**Problem.** AlAs grows on a stationary substrate under a constant flux from an off-axis Al cell. As is in excess and every arriving Al atom is incorporated, so the local growth rate follows the Al flux. The electron beam uniformly illuminates a footprint of length $L=$ 8 mm. Along it the rate varies linearly, with mean $g_0=$ 0.5 layers/s and full spread $s=(g_{\max}-g_{\min})/g_0=$ 5 percent. Growth is perfectly layer by layer everywhere, and intensities from different strips of the footprint add incoherently.

Find:

- (a) the first-harmonic amplitude after 10 mean layers, relative to uniform flux;
- (b) when it first vanishes;
- (c) its largest later revival;
- (d) the longest footprint, with the same centre and flux gradient, that keeps 90 percent of the amplitude at the layer count of (b).

**Solution, as margin comments**

**Beside "average over the footprint".** Let $u=x/L$ run from $-1/2$ to $1/2$. After time $t$ the mean deposit is $N=g_0t$ layers, and the strip at $u$ holds $N(1+su)$. Its intensity has period one layer, so its $m$th harmonic is $A_m\cos[2\pi mN(1+su)+\varphi_m]$, with the same $A_m$ and $\varphi_m$ in every strip. Integration gives

$$\int_{-1/2}^{1/2}\cos[2\pi mN(1+su)+\varphi_m]\,du=\frac{\sin(\pi mNs)}{\pi mNs}\,\cos(2\pi mN+\varphi_m).$$

For $m=1$ the relative amplitude is $|\sin X|/X$, with $X=\pi Ns$.

**Beside "damping" (a).** At $N=$ 10, $X=$ 1.57 rad and the relative amplitude is 0.637. Each strip still oscillates at full strength; the loss comes from their phase differences.

**Beside "spread".** Here $s$ runs from edge to edge. If the rate is instead quoted as $g_0(1\pm\sigma)$, then $s=2\sigma$ and the first zero lies at $N=1/(2\sigma)$.

**Beside "vanishes" (b).** The first zero is at $X=\pi$:

$$N_1=\frac1s=20\ \text{layers},\qquad t_1=\frac{N_1}{g_0}=40\ \text{s}.$$

The edges then hold 19.5 and 20.5 layers. The footprint spans one complete period, so every harmonic averages to zero at this instant, whatever the shape of the local oscillation.

**Beside "beating" (c).** Extrema of $\sin X/X$ satisfy $\tan X=X$. The first root beyond $\pi$ is $X_2=$ 4.493 rad, so

$$N_2=\frac{X_2}{\pi s}=28.6\ \text{layers},\qquad t_2=\frac{N_2}{g_0}=57.2\ \text{s}.$$

The relative amplitude there is $1/\sqrt{1+X_2^2}=$ 0.217. For $X\ge2\pi$ the amplitude cannot exceed $1/(2\pi)=$ 0.159, so this revival is the largest.

**Beside the modulus bars.** They hide a sign. Between $N=1/s$ and $N=2/s$ the factor is negative, which shifts the first harmonic by half a layer. Counting its maxima across the node without this shift gives a half-layer error.

**Beside "smaller footprint" (d).** With a fixed gradient, the spread is proportional to length: $s'=sL'/L$. On $0<X<\pi$ the function $\sin X/X$ decreases, because its derivative has the sign of $X\cos X-\sin X$, which starts at zero and has slope $-X\sin X<0$. Setting $\sin X/X$ to 90 percent gives $X_d=$ 0.787 rad. Beyond $\pi$ the amplitude stays below $1/\pi$, so no longer footprint qualifies. Hence

$$s'=\frac{X_d}{\pi N_1}=1.25\ \text{percent},\qquad L'=L\,\frac{s'}{s}=2.00\ \text{mm}.$$

The curve for the full footprint crosses zero at $N_1$ and then dips to its negative extremum at $N=$ 28.6 layers, which is the revival of (c). Plotted is the factor $\sin X/X$ with its sign, against the mean deposit, for $L=$ 8 mm with a spread of 5 percent and for $L'=$ 2.00 mm at the same centre and flux gradient. The shortened footprint still keeps 90 percent of the amplitude at $N_1$.

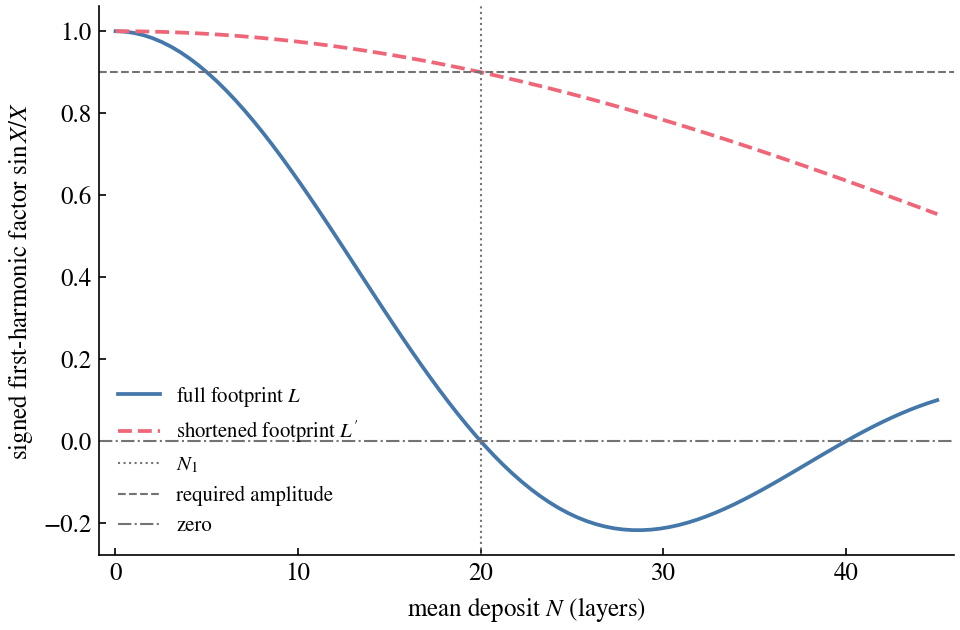

